Hi Nomvula,

For the two-level test, leave the quasiparticle weights out of $L_0$, the independent electron-hole propagator, as long as the kernel stays the static screened attraction. The pair's main line should carry weight 0.99, so a unit weight is wrong by only one per cent. The dressed $L_0$ would start you at 0.66.

You can see why by following the plasmon, the single boson mode of the model, through one period after the pair is created. The model is solved exactly, with both carriers fixed in their levels. The mode starts in its vacuum, at the diamond. A carrier appears and exerts a constant force, so the rest position jumps to the centre of a circle, and the mode orbits that centre clockwise: square, dot, triangle, and back to the diamond after 0.25 fs. Nothing damps it, so it never settles at the centre.

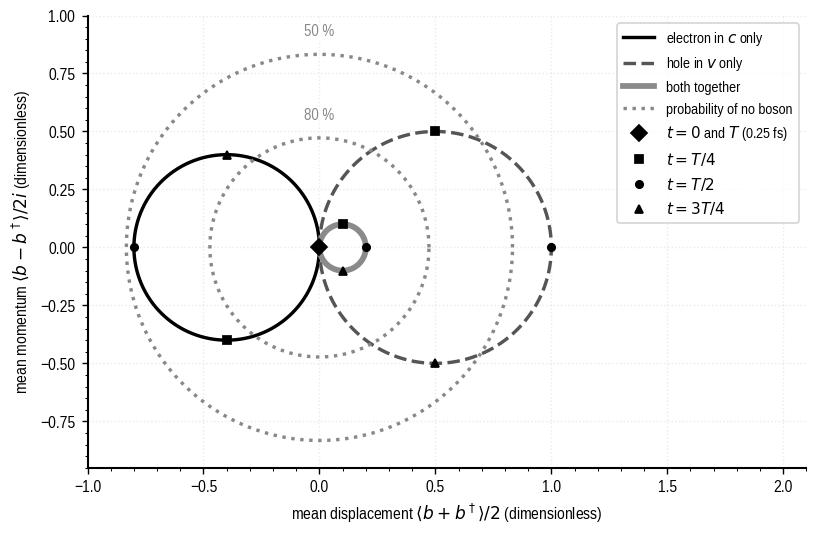

The state stays coherent throughout, so at distance $d$ from the origin the probability of finding no boson is $e^{-d^2}$. The dotted rings mark two values of it. They can be used in two ways:

- **Where the mode is.** At half a period it is farthest from the vacuum. With only the electron present, it turns back just before the 50 % ring; with only the hole, it goes well past it.
- **Where the mode would rest.** The weight of a main line is the overlap of the vacuum with the new ground state, and that state sits at the circle's centre. So check the centres against the 80 % ring: the electron's lies inside it, the hole's slightly outside. Those are the two quasiparticle weights, $Z_c$ and $Z_v$, on either side of 0.8.

A centre is one radius from the origin and the far point is two, so the lowest no-boson probability during the cycle is the fourth power of the line's weight. A mode that looks badly shaken at half a period can still leave a strong main line.

Now put both carriers in. Pick any marker shape and add the electron-only and hole-only positions as vectors: you land on the same marker of the small grey circle. The forces act on one mode, so the displacements add before anything is squared. $L_0$ does it in the other order. It multiplies two separate weights, which adds the squared radii:

$$Z_vZ_c=e^{-(0.5^2+0.4^2)}=e^{-0.41}=0.66$$

For the true pair, read the radius $r$ of the small circle and take $e^{-r^2}$. That is your 0.99. The difference is the cross term between the two displacements, which belongs to the electron-hole interaction and therefore to the kernel.

A static kernel can't supply that term. With the fully dressed $L_0$, satellites included, and the same static attraction, the binding energy comes out at 0.041 hartree and the weight at 0.70. The exact binding is 0.060 hartree, which the unit-weight version reproduces. So either dress both $L_0$ and the kernel, with the kernel's frequency dependence, or dress neither.

Before you reuse this choice for another pair, check which way each carrier pushes the mode. Mirror the electron's circle to the right-hand side, and the radii add to 0.9. The pair's weight is then $e^{-0.81}=0.44$, below even the $L_0$ product, which doesn't notice the change of sign. And if the two carriers couple to different modes, there is no cross term and 0.66 is the right weight. The 0.99 comes from one shared mode with nearly equal couplings, so please don't quote it for a real material.

Best,
Tariq